Thermal broadening in the condensation approximation

Claim. Let Θ(p) be the isotherm of a surface with a spread of site energies, measured at one temperature T. For independent Langmuir sites with a common prefactor, if I convert the slope dΘ/d ln p into a density over energy by the condensation approximation, I get the true site-energy density convolved with a logistic kernel of scale kT. The variance of the apparent density exceeds the true variance by π²(kT)²/3.

Conventions. E is the binding energy of a site, counted positive for a bound molecule. An integral sign without limits runs over the whole real line. The density f(E) is normalised, ∫ f(E) dE = 1, and is zero where there are no sites. Its mean is m and its variance is σ², which I take to be finite. T is fixed, and k is the Boltzmann constant.

1. Premises

(a) Each site is empty or holds one molecule. There is no second layer.
(b) Sites are independent: the energy of a molecule on one site doesn't depend on the occupation of the others.
(c) The gas is ideal and in equilibrium with the surface.
(d) An adsorbed molecule has the same partition function q on every site when its energies are counted from its lowest bound state. Sites differ in E alone.
(e) The isotherm is known for all pressures 0 < p < ∞.

2. The local isotherm

I count energies from a gas molecule at rest in its lowest internal state. The lowest bound state on a site then lies at −E. With the absolute activity λ = exp(μ/kT), where μ is the chemical potential, the grand partition function of one site is

Ξ = 1 + λ q exp(E/kT).

The first term belongs to the empty site and the second to the filled one, so the mean occupation is

θ = λ q exp(E/kT) / [1 + λ q exp(E/kT)].

For the ideal gas the mean number of molecules in a volume V is N = λ Q, where Q is the partition function of one gas molecule in V. Hence p = N kT/V = λ p*, with p* = kT Q/V. Since Q is proportional to V, p* depends on T but not on V or p. Putting λ = p/p* into θ gives the Langmuir form

θ(p, E) = K p / (1 + K p), K = K₀ exp(E/kT), K₀ = q/p*.

Premise (d) makes K₀ the same number for all sites. This is the common prefactor.

The surface as a whole has the occupation

Θ(p) = ∫ f(E) θ(p, E) dE.

3. From pressure to an energy axis

A site of energy E is half filled when K p = 1. At pressure p the half-filled sites are therefore those with energy

ε = −kT ln(K₀ p).

I use ε as a new variable in place of p. It falls as p rises, and it runs over the whole real line by premise (e). From K₀ p = exp(−ε/kT) I get K p = exp[(E − ε)/kT], and the local isotherm becomes

θ = 1 / {1 + exp[(ε − E)/kT]}.

The condensation approximation replaces this smooth function by a step: sites with E > ε count as full and sites with E < ε as empty. Call the density inferred in this way g. By its definition it satisfies

Θ = ∫ from ε to ∞ of g(E) dE.

Differentiating with respect to the lower limit gives g(ε) = −dΘ/dε. Because dε = −kT d ln p at fixed T,

g(ε) = (1/kT) dΘ/d ln p.

The factor 1/kT matters for the units. The slope dΘ/d ln p is a density over ln p and has no dimension, while g is a density over energy. Both have unit area over their own variable, because Θ goes from 0 at p → 0 to 1 at p → ∞. These limits hold for the integral over sites as well: θ lies between 0 and 1, so f(E) bounds the integrand, and dominated convergence lets me take the limit inside.

4. The convolution

Now I insert the true Θ, built from smooth local isotherms, into the definition of g. I need the derivative of θ at fixed E. With u = (ε − E)/kT,

−∂θ/∂ε = (1/kT) ℓ(u), ℓ(u) = e^u / (1 + e^u)².

Dividing numerator and denominator by e^u gives ℓ(u) = 1/(e^(u/2) + e^(−u/2))² = 1/[4 cosh²(u/2)]. This shows two things: ℓ is even, and 0 < ℓ ≤ 1/4, with the maximum at u = 0.

The bound lets me differentiate under the integral, since |f(E) ∂θ/∂ε| ≤ f(E)/(4kT), which is integrable and doesn't depend on ε. The result is

g(ε) = ∫ f(E) (1/kT) ℓ((ε − E)/kT) dE.

The kernel depends on ε − E alone, so this is a convolution. The function ℓ is the standard logistic density: it is positive, and its area is

∫ ℓ(u) du = [−1/(1 + e^u)] from −∞ to ∞ = 0 − (−1) = 1.

The bound on ℓ also limits the height of the apparent density. Since f has unit area, g(ε) ≤ 1/(4kT) for every f. No peak in g can be taller than that, even if all sites have the same energy.

5. The variance of the kernel

The mean of ℓ is zero because ℓ is even and |u| ℓ(u) is integrable. Its variance is therefore

v = ∫ u² ℓ(u) du = 2 ∫ from 0 to ∞ of u² ℓ(u) du.

I write ℓ(u) = −dh/du with h(u) = 1/(1 + e^u) and integrate by parts:

∫ from 0 to ∞ of u² ℓ du = [−u² h] from 0 to ∞ + 2 ∫ from 0 to ∞ of u h du.

The bracket vanishes at both ends: at u = 0 because of the factor u², and at infinity because h < e^(−u). Hence

v = 4 ∫ from 0 to ∞ of u/(e^u + 1) du.

For u > 0 the geometric series gives

1/(e^u + 1) = e^(−u) − e^(−2u) + e^(−3u) − …

Each term integrates by ∫ from 0 to ∞ of u e^(−nu) du = 1/n². The sum of these integrals without their signs, Σ 1/n², converges, so Fubini's theorem allows me to exchange sum and integral:

v = 4 (1 − 1/2² + 1/3² − 1/4² + …).

To find the alternating sum I start from Σ 1/n² = π²/6 and subtract twice the even terms. The even terms add up to (1/4)(π²/6), so the alternating sum is

π²/6 − 2 (1/4)(π²/6) = π²/12.

Therefore v = π²/3. On the energy axis u is multiplied by kT, and the kernel has the variance π²(kT)²/3.

6. Adding the variances

For the mean and variance of g I put ε = E + kT u in the convolution. At fixed E, dε = kT du, which cancels the factor 1/kT. For a function A(ε) that is non-negative or absolutely integrable against g,

∫ A(ε) g(ε) dε = ∫∫ A(E + kT u) f(E) ℓ(u) du dE.

The order of integration may be exchanged by Tonelli's theorem in the first case and by Fubini's in the second.

First I take A = ε. The finite second moments of f and ℓ make the first moments finite, and

mean of g = ∫ E f(E) dE + kT ∫ u ℓ(u) du = m + 0 = m.

The broadening doesn't move the mean. Next I take A = (ε − m)² and expand:

(E − m + kT u)² = (E − m)² + 2kT (E − m) u + (kT)² u².

The first term integrates to σ². The second factorises into the mean of E − m and the mean of u, both of which are zero. The third gives (kT)² π²/3. So

σ_g² = σ² + π²(kT)²/3.

This is the result. No assumption about the shape of f has entered beyond its finite variance. If the sites fall into discrete classes, the integral over f becomes a weighted sum, and each step goes through unchanged.

7. What follows for reading an isotherm

Correction of a width. Under the premises, σ² = σ_g² − π²(kT)²/3. I don't need to deconvolve g to obtain the true variance.

A consistency test. Because σ² cannot be negative, σ_g cannot be less than πkT/√3. If the apparent width falls below this value, at least one premise fails.

The logarithmic axis. If I leave the abscissa as ln p, the density dΘ/d ln p has the variance σ²/(kT)² + π²/3. This follows on dividing the energy result by (kT)², since ε and ln p are related linearly with the slope −kT.

A wrong value of K₀. Suppose I place the data on the energy axis with K₀′ in place of K₀. Then ε′ = −kT ln(K₀′ p) = ε − kT ln(K₀′/K₀). The whole curve shifts by a constant. The mean is wrong by that constant, but the variance is unaffected. The condition on the prefactor is thus that it be common to all sites; its value isn't needed for the width.

8. Where the common prefactor enters

To see what the condition does, I relax premise (d) and let each site have K = K₀ exp(s) exp(E/kT), where s may differ from site to site and has a finite variance. Now

K p = exp[(E + kT s − ε)/kT].

The site behaves like one with the energy E + kT s. Steps 4 to 6 then apply with the distribution of E + kT s in place of that of E, which gives

σ_g² = σ² + 2kT Cov(E, s) + (kT)² Var(s) + π²(kT)²/3.

The excess over σ² equals π²(kT)²/3 if and only if the two middle terms add up to zero. A common prefactor ensures this, because s is then constant.

The covariance can be negative. Take the extreme case s = −(E − m)/kT, in which the prefactor cancels the spread in energy and all sites have the same K. Then Cov(E, s) = −σ²/kT and Var(s) = σ²/(kT)². The formula reduces to σ_g² = π²(kT)²/3, as it must for sites that fill together. The excess over σ² is then π²(kT)²/3 − σ², which is negative when σ > πkT/√3.

9. Illustration: an even spread of site energies at 77 K

I return to premises (a) to (e) and take a model surface whose site energies are spread evenly between the assumed limits E₁ = 100 meV and E₂ = 140 meV. The prefactor is assumed to be K₀ = 1.0 × 10⁻⁹ Pa⁻¹. The numbers below belong to this model.

With W = E₂ − E₁ the true density is f = 1/W between the limits and zero outside. The integral over sites can be done in closed form, because kT ln{1 + exp[(E − ε)/kT]} has the derivative θ with respect to E:

Θ(ε) = (kT/W) ln( {1 + exp[(E₂ − ε)/kT]} / {1 + exp[(E₁ − ε)/kT]} ).

Taking −dΘ/dε gives the apparent density

g(ε) = (1/W) ( 1/{1 + exp[(ε − E₂)/kT]} − 1/{1 + exp[(ε − E₁)/kT]} ).

The sharp edges of the box have turned into two smooth steps of width set by kT. The thermal energy is kT = 6.64 meV, and W = 40 meV. Five points on the curve, with the pressure p = exp(−ε/kT)/K₀ that belongs to each:

ε (meV) | p (Pa) | true f (eV⁻¹) | apparent g (eV⁻¹)
90.0 | 1290 | 0 | 4.52
110.0 | 63.1 | 25 | 20.2
120.0 | 14.0 | 25 | 22.7
130.0 | 3.10 | 25 | 20.2
150.0 | 0.152 | 0 | 4.52

The apparent density is symmetric about the midpoint, since both the box and the kernel are. At the midpoint the formula for g reduces to (1/W) tanh[W/(4kT)], which is below the true height 1/W.

The flat box turns into a lower, rounded hump with tails on both sides, beyond the limits E₁ and E₂. The curves are the true density f and the apparent density g on the same energy axis, for T = 77 K and site energies from 100 to 140 meV.

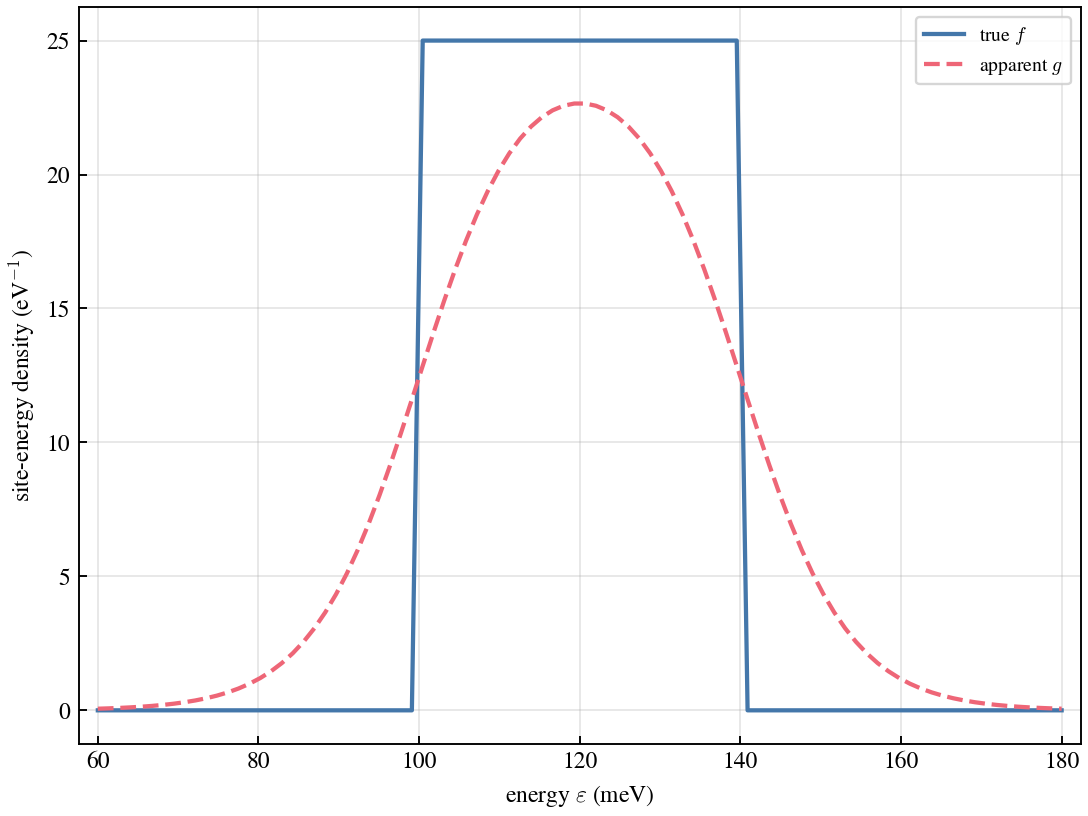

Some of the apparent density lies where the model has no sites. The share above E₂ is Θ at ε = E₂, by the definition of g, and symmetry puts the same share below E₁. The total is

(2kT/W) ln{2/[1 + exp(−W/kT)]} = 22.9 per cent.

Now the widths. A box of width W has the variance W²/12, so the standard deviations are

true: W/√12 = 11.5 meV,
kernel: πkT/√3 = 12.0 meV,
apparent: √[W²/12 + π²(kT)²/3] = 16.7 meV.

Numerical integration of (ε − m)² g(ε), with the closed form above and m at the midpoint, gives a standard deviation of 16.7 meV, in agreement with the sum of variances.

The kernel is wider than the true distribution here, so more than half of the apparent variance is thermal: 52.1 per cent of it. If I took the apparent standard deviation at face value and assigned it to a box, I would infer a box of width √12 σ_g = 57.8 meV. Subtracting π²(kT)²/3 from σ_g² first restores the width of 40 meV that I put in.